Question: What exponent do I get if I fit one power law to crack initiation plus crack growth?

I am modelling the cycling life of a solder joint in a chip-scale package, where the crack has a short path to cross. The load is described by W, the energy dissipated per unit volume and cycle. My initiation life goes as W to the power −p and my growth life as W to the power −q, with p and q different. I add the two and read off a single exponent from the total. It is neither p nor q, and it changes when I change the range of W. What sets it, must it lie between p and q, and which way does it move when I go to milder loads? Does the short crack path matter?

Answer:

The local exponent is the average of p and q, each weighted by its stage's share of the life. It therefore lies between them, and it moves towards the larger one as W falls. A shorter path pulls it towards the initiation exponent p. Here is the derivation.

1. Premises and conventions

Let W₀ be a fixed reference energy density and w = W/W₀ > 0, so that powers and logarithms act on a pure number. Cycle counts are treated as continuous. The premises are:

(a) W is the same in every cycle, from the first cycle to failure.
(b) A crack starts after Ni = A w^(−p) cycles.
(c) It then grows from length 0 at the rate dℓ/dN = B w^q, which does not depend on its length ℓ.
(d) The joint fails when ℓ reaches the path length a.
(e) A, B, a, p and q are positive and do not depend on w.

A is a number of cycles, and B is a length per cycle.

2. The total life

By (c) and (d), the growth life is the integral of dℓ/(B w^q) from 0 to a. The integrand does not depend on ℓ, so

Ng = (a/B) w^(−q).

Growth begins when initiation ends, so the two lives add:

N = Ni + Ng = A w^(−p) + (a/B) w^(−q).

3. The local exponent

For a single power law N = C w^(−n), the exponent is n = −d ln N/d ln w. Take this expression as the definition of the apparent exponent n(w) of the sum.

Write x = ln w. Then Ni = A e^(−px) and Ng = (a/B) e^(−qx), which gives

dNi/dx = −p Ni,
dNg/dx = −q Ng.

Since d ln N/dx = (1/N) dN/dx,

n = (p Ni + q Ng)/N.

4. Why it lies between p and q

Let φ = Ng/N be the growth share of the life. The initiation share is Ni/N = 1 − φ, and therefore

n = (1 − φ) p + φ q = p + (q − p) φ.

Both Ni and Ng are positive, so 0 < φ < 1. For p ≠ q, n is thus strictly between p and q. For p = q it equals their common value.

5. Which way it moves with load

Let R = Ni/Ng. From the two power laws,

R = (AB/a) w^(q−p), so dR/dx = (q − p) R.

The growth share is φ = 1/(1 + R). Differentiating,

dφ/dx = −(dR/dx)/(1 + R)² = −(q − p) R/(1 + R)².

Because 1 − φ = R/(1 + R), the last fraction is φ(1 − φ). Hence

dφ/dx = −(q − p) φ(1 − φ).

Insert this into dn/dx = (q − p) dφ/dx:

dn/d ln w = −(p − q)² φ(1 − φ) = −(p − q)² Ni Ng/N².

The difference p − q enters squared, so for p ≠ q the right side is negative whichever exponent is larger. Lowering w raises n, and the upper end of its interval is the larger of p and q.

The limits confirm the direction. If p > q, then R → ∞ as w → 0, so φ → 0 and n → p. If q > p, then R → 0 as w → 0, so φ → 1 and n → q. In both cases the stage with the larger exponent takes over the life at low load. For w → ∞ the roles are exchanged and n tends to the smaller exponent.

The changeover is centred where Ni = Ng, that is, where R = 1. For p ≠ q this gives

w_c = (AB/a)^(1/(p−q)).

There φ = 1/2 and n = (p + q)/2.

6. What the short path does

At fixed w, R is proportional to 1/a, so dR/d ln a = −R. The same differentiation of φ = 1/(1 + R) gives dφ/d ln a = φ(1 − φ), and

dn/d ln a = (q − p) φ(1 − φ).

Shortening the path lowers the growth share and moves n towards p. If p > q, the exponent rises; if p < q, it falls. Two joints with the same A, B, p and q but different path lengths thus have different apparent exponents at the same load.

7. An exponent read from two loads

Suppose you compute the lives N₁ and N₂ at two loads w₁ > w₂ and draw a straight line through them on logarithmic axes. Its exponent is

m = ln(N₂/N₁)/ln(w₁/w₂).

Since d ln N/dx = −n, the numerator is the integral of n from x = ln w₂ to x = ln w₁. So m is the mean of n over that interval of ln w. This is why your fitted value depends on the range.

Now extend the line to a milder load w₃ < w₂. For p ≠ q, n falls as w rises, so its mean m over the upper interval is less than n(w₂). Between w₃ and w₂, n is at least n(w₂). Therefore

ln(N₃/N₂) = ∫ n dx from ln w₃ to ln w₂ > m ln(w₂/w₃),

and

N₃ > N₂ (w₂/w₃)^m.

Under the premises above, the extended line underestimates the life at the milder load.

8. Numbers for a chip-scale package

Take a model joint with these assumed parameters:

W₀ = 1 MPa (1 MPa is 1 MJ/m³)
p = 1.6, q = 1.1
A = 15 cycles
B = 1.5 µm per cycle
a = 150 µm

The results belong to this model, not to a particular solder alloy. Equal initiation and growth lives occur at W = w_c W₀ = 0.0225 MPa.

Choose two severe loads and one mild load:

W₁ = 0.4 MPa: Ni = 65, Ng = 274, N = 339 cycles, n = 1.20
W₂ = 0.2 MPa: Ni = 197, Ng = 587, N = 784 cycles, n = 1.23
W₃ = 0.02 MPa: Ni = 7842, Ng = 7394, N = 15236 cycles, n = 1.36

For the mild load, the weighted average reads

n = (1.6 × 7842 + 1.1 × 7394)/15236 = 1.36.

Growth takes the larger part of the life at the two severe loads, and initiation does so at the mild one. The exponent accordingly climbs towards p, the larger exponent in this model.

The line through the two severe loads has m = 1.21, which lies between their local exponents. Extended to W₃, it predicts 12727 cycles, while the two-stage sum gives 15236. The prediction is 16.5 % too low.

To see the effect of the path, keep everything else and assume a longer path of 600 µm. At W₃ the exponent is then 1.20 instead of 1.36. The short path of the chip-scale joint gives initiation more weight, and so brings the apparent exponent closer to p.

The short path of 150 µm gives a higher local exponent than the longer one of 600 µm at every load in the plot, which shows n against W for p = 1.6, q = 1.1, A = 15 cycles and B = 1.5 µm per cycle. Both curves stay between the lines at q and p and climb towards p as the load becomes milder.

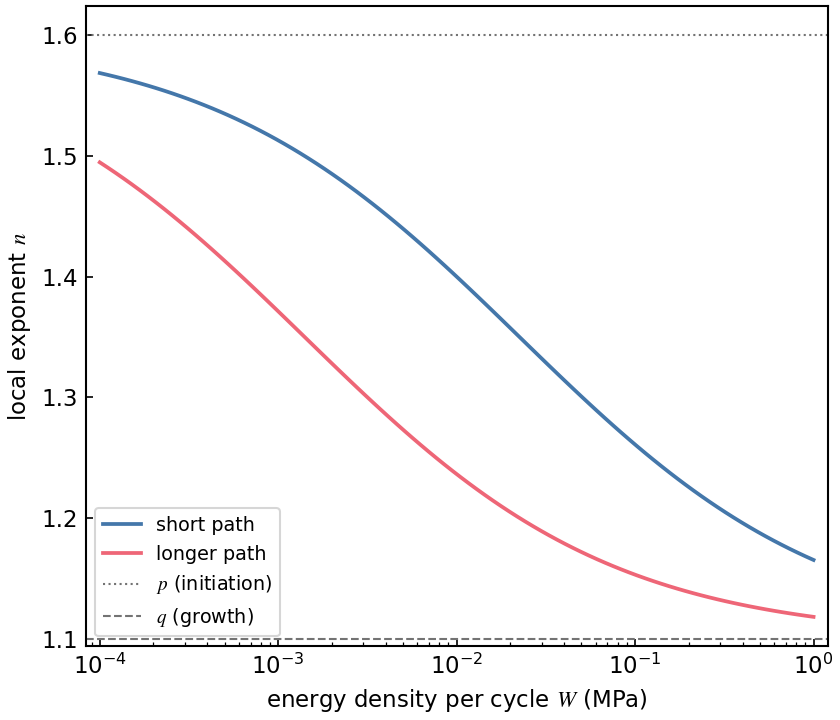

